# Flexural waves locked to a splitting front

## Model and conventions

- Uniform isotropic plate: thickness $h$, density $\rho$, Young's modulus $E$, Poisson ratio $\nu$.
- A straight front moves along $+x$ at constant speed $v$. The split's effect on plate stiffness and mass is left out.
- Small deflection $w(x,t)$, uniform along the front. Thin-plate limit $kh\ll1$: shear deformation and rotary inertia are dropped.
- Ring of circumference $L$: $w(x+L,t)=w(x,t)$, with $k_m=2\pi m/L$ and $m$ a positive integer.

Bending stiffness per unit width:

$$D=\frac{E}{1-\nu^2}\int_{-h/2}^{h/2}z^2\,dz=\frac{Eh^3}{12(1-\nu^2)}.$$

## Two basis functions

Take one $k=k_m$ and

$$w=a(t)\cos kx+b(t)\sin kx .$$

The fourth derivative maps this pair onto itself, so the truncation is exact within thin-plate theory. Energies per unit width:

$$T=\tfrac12\rho h\int_0^L\dot w^2dx=\tfrac14\rho hL(\dot a^2+\dot b^2),$$

$$U=\frac{D}{2}\int_0^L(w'')^2\,dx=\tfrac14DLk^4(a^2+b^2).$$

Lagrange's equations give $\ddot a=-\omega^2a$ and $\ddot b=-\omega^2b$, with

$$\omega=Bk^2,\qquad B=\sqrt{\frac{D}{\rho h}}=h\sqrt{\frac{E}{12\rho(1-\nu^2)}} .$$

Choose $a=A\cos\omega t$, $b=A\sin\omega t$. Then $w=A\cos(kx-\omega t)$, a wave with phase speed $\omega/k=Bk$.

**Phase locking.** At the front, $x=vt$, the phase is $(kv-\omega)t$. It stays constant if $\omega=kv$, so $k=v/B$ and

$$\boxed{\lambda=\frac{2\pi h}{v}\sqrt{\frac{E}{12\rho(1-\nu^2)}}}$$

The ring supports this wave if $L$ is a whole multiple of $\lambda$.

## Two waves: group velocity

Superpose two waves of amplitude $A/2$ at $k\pm q$, with $k=v/B$ and $0<q<k$:

$$w=A\cos\!\big[kx-B(k^2+q^2)t\big]\cos\!\big[q(x-2Bkt)\big].$$

- Envelope speed: $2Bk=2v$ for every such $q$.
- Carrier speed: $v(1+q^2/k^2)$, which tends to $v$ as $q\to0$.
- General statement: $d\omega/dk=2Bk=2v$. The two-wave envelope already has this value at finite $q$.

A packet centred on the locked wave therefore gains a lead $vt$ over the front in time $t$.

## Numbers

Model glass wafer: $h=$ 500 µm, $v=$ 700 m/s. Assumed parameters: $E=$ 70 GPa, $\rho=$ 2200 kg/m³, $\nu=$ 0.2. The results belong to this model.

- $\lambda=$ 7.46 mm
- $\lambda/h=$ 14.9, $kh=$ 0.421

Set $L=4\lambda$. The locked wave is $m=4$; its neighbours $m=3$ and $m=5$ form the pair with $q=k/4$.

| $m$ | wavelength (mm) | frequency $\omega/2\pi$ (s⁻¹) | phase speed (m/s) |
|---|---|---|---|
| 3 | 9.94 | 5.28 × 10⁴ | 525 |
| 4 | 7.46 | 9.39 × 10⁴ | 700 |
| 5 | 5.97 | 1.47 × 10⁵ | 875 |

From the rows $m=3$ and $m=5$:

$$\frac{\omega_5-\omega_3}{k_5-k_3}=2v .$$

This is 1400 m/s. The carrier speed is $v(1+q^2/k^2)=$ 743.8 m/s.

The plate-wave curve crosses the front's line $\omega=kv$ at the locked wave, $m=4$. Frequency $\omega/2\pi$ is plotted against $k$ for $h=$ 500 µm, $v=$ 700 m/s, $E=$ 70 GPa, $\rho=$ 2200 kg/m³ and $\nu=$ 0.2. The straight line through $m=3$ and $m=5$ is twice as steep as the front's line, which is the envelope speed $2v$.

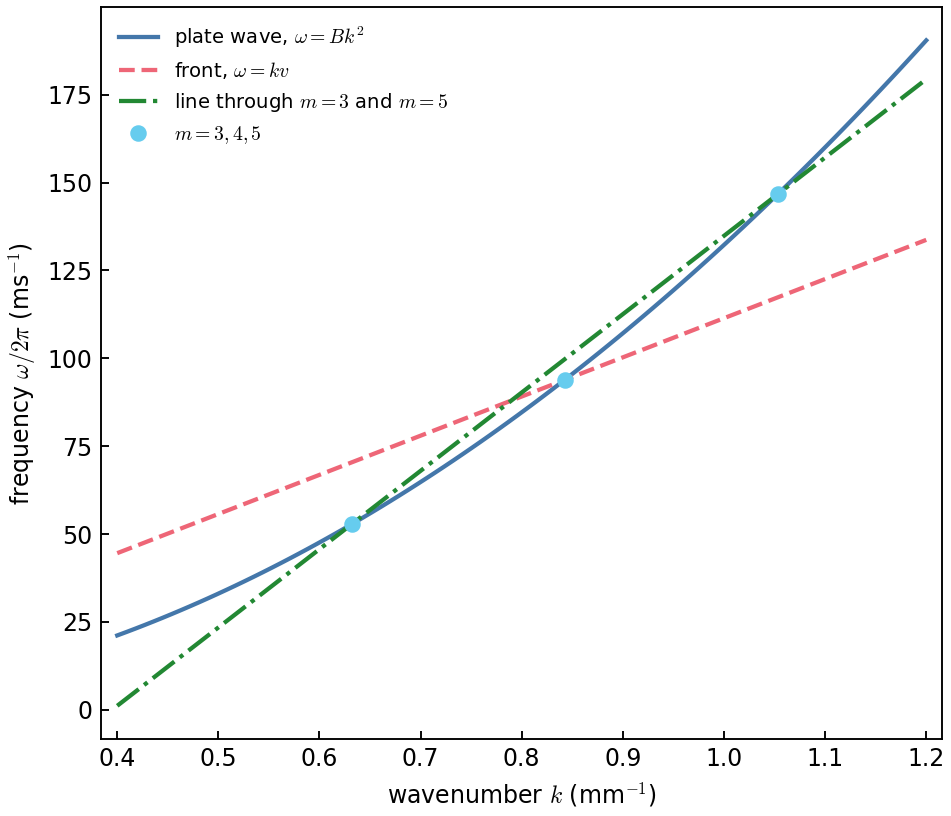

## From wave to surface pattern

Let the front's height offset be $s=g\,w$ at the front, with constant $g\ne0$. The locked wave has constant phase there, so at constant amplitude it gives a constant offset. A change of direction at the same $|k|$ can give a periodic pattern.

Now replace the ring by a plate with a stationary, linear, lossless edge. Reflection keeps $\omega$, hence $|k|$. Let the reflected wave travel at angle $\theta$ to $+x$, and leave out the edge's evanescent field. Along a line of fixed $y$, with $t=x/v$ at the front, its phase is

$$kx\cos\theta+ky\sin\theta-\omega t=-k(1-\cos\theta)x+ky\sin\theta .$$

The imprinted period along $x$ is thus

$$\Lambda(\theta)=\frac{\lambda}{1-\cos\theta},\qquad \theta\neq0 .$$

| reflected direction | period | value (mm) |
|---|---|---|
| $\theta=\pi/2$, parallel to the front | $\lambda$ | 7.46 |
| $\theta=\pi$, back towards the front | $\lambda/2$ | 3.73 |

**Where the returning packet's centre meets the front.** A packet's centre leaves the front at $x=0$, $t=0$, and the packet reflects from an edge at $x=X$, normal to $x$. Its centre returns along $x=2X-2vt$. It meets the front $x=vt$ at

$$t=\frac{2X}{3v},\qquad x=\frac{2X}{3}.$$

For an assumed $X=$ 150 mm, this is 100 mm from the emission point. The edge distance $X$ and the ratio of group velocity to front speed set where the packet's centre meets the front; the locked wavelength and the reflection angle set the period of the imprint.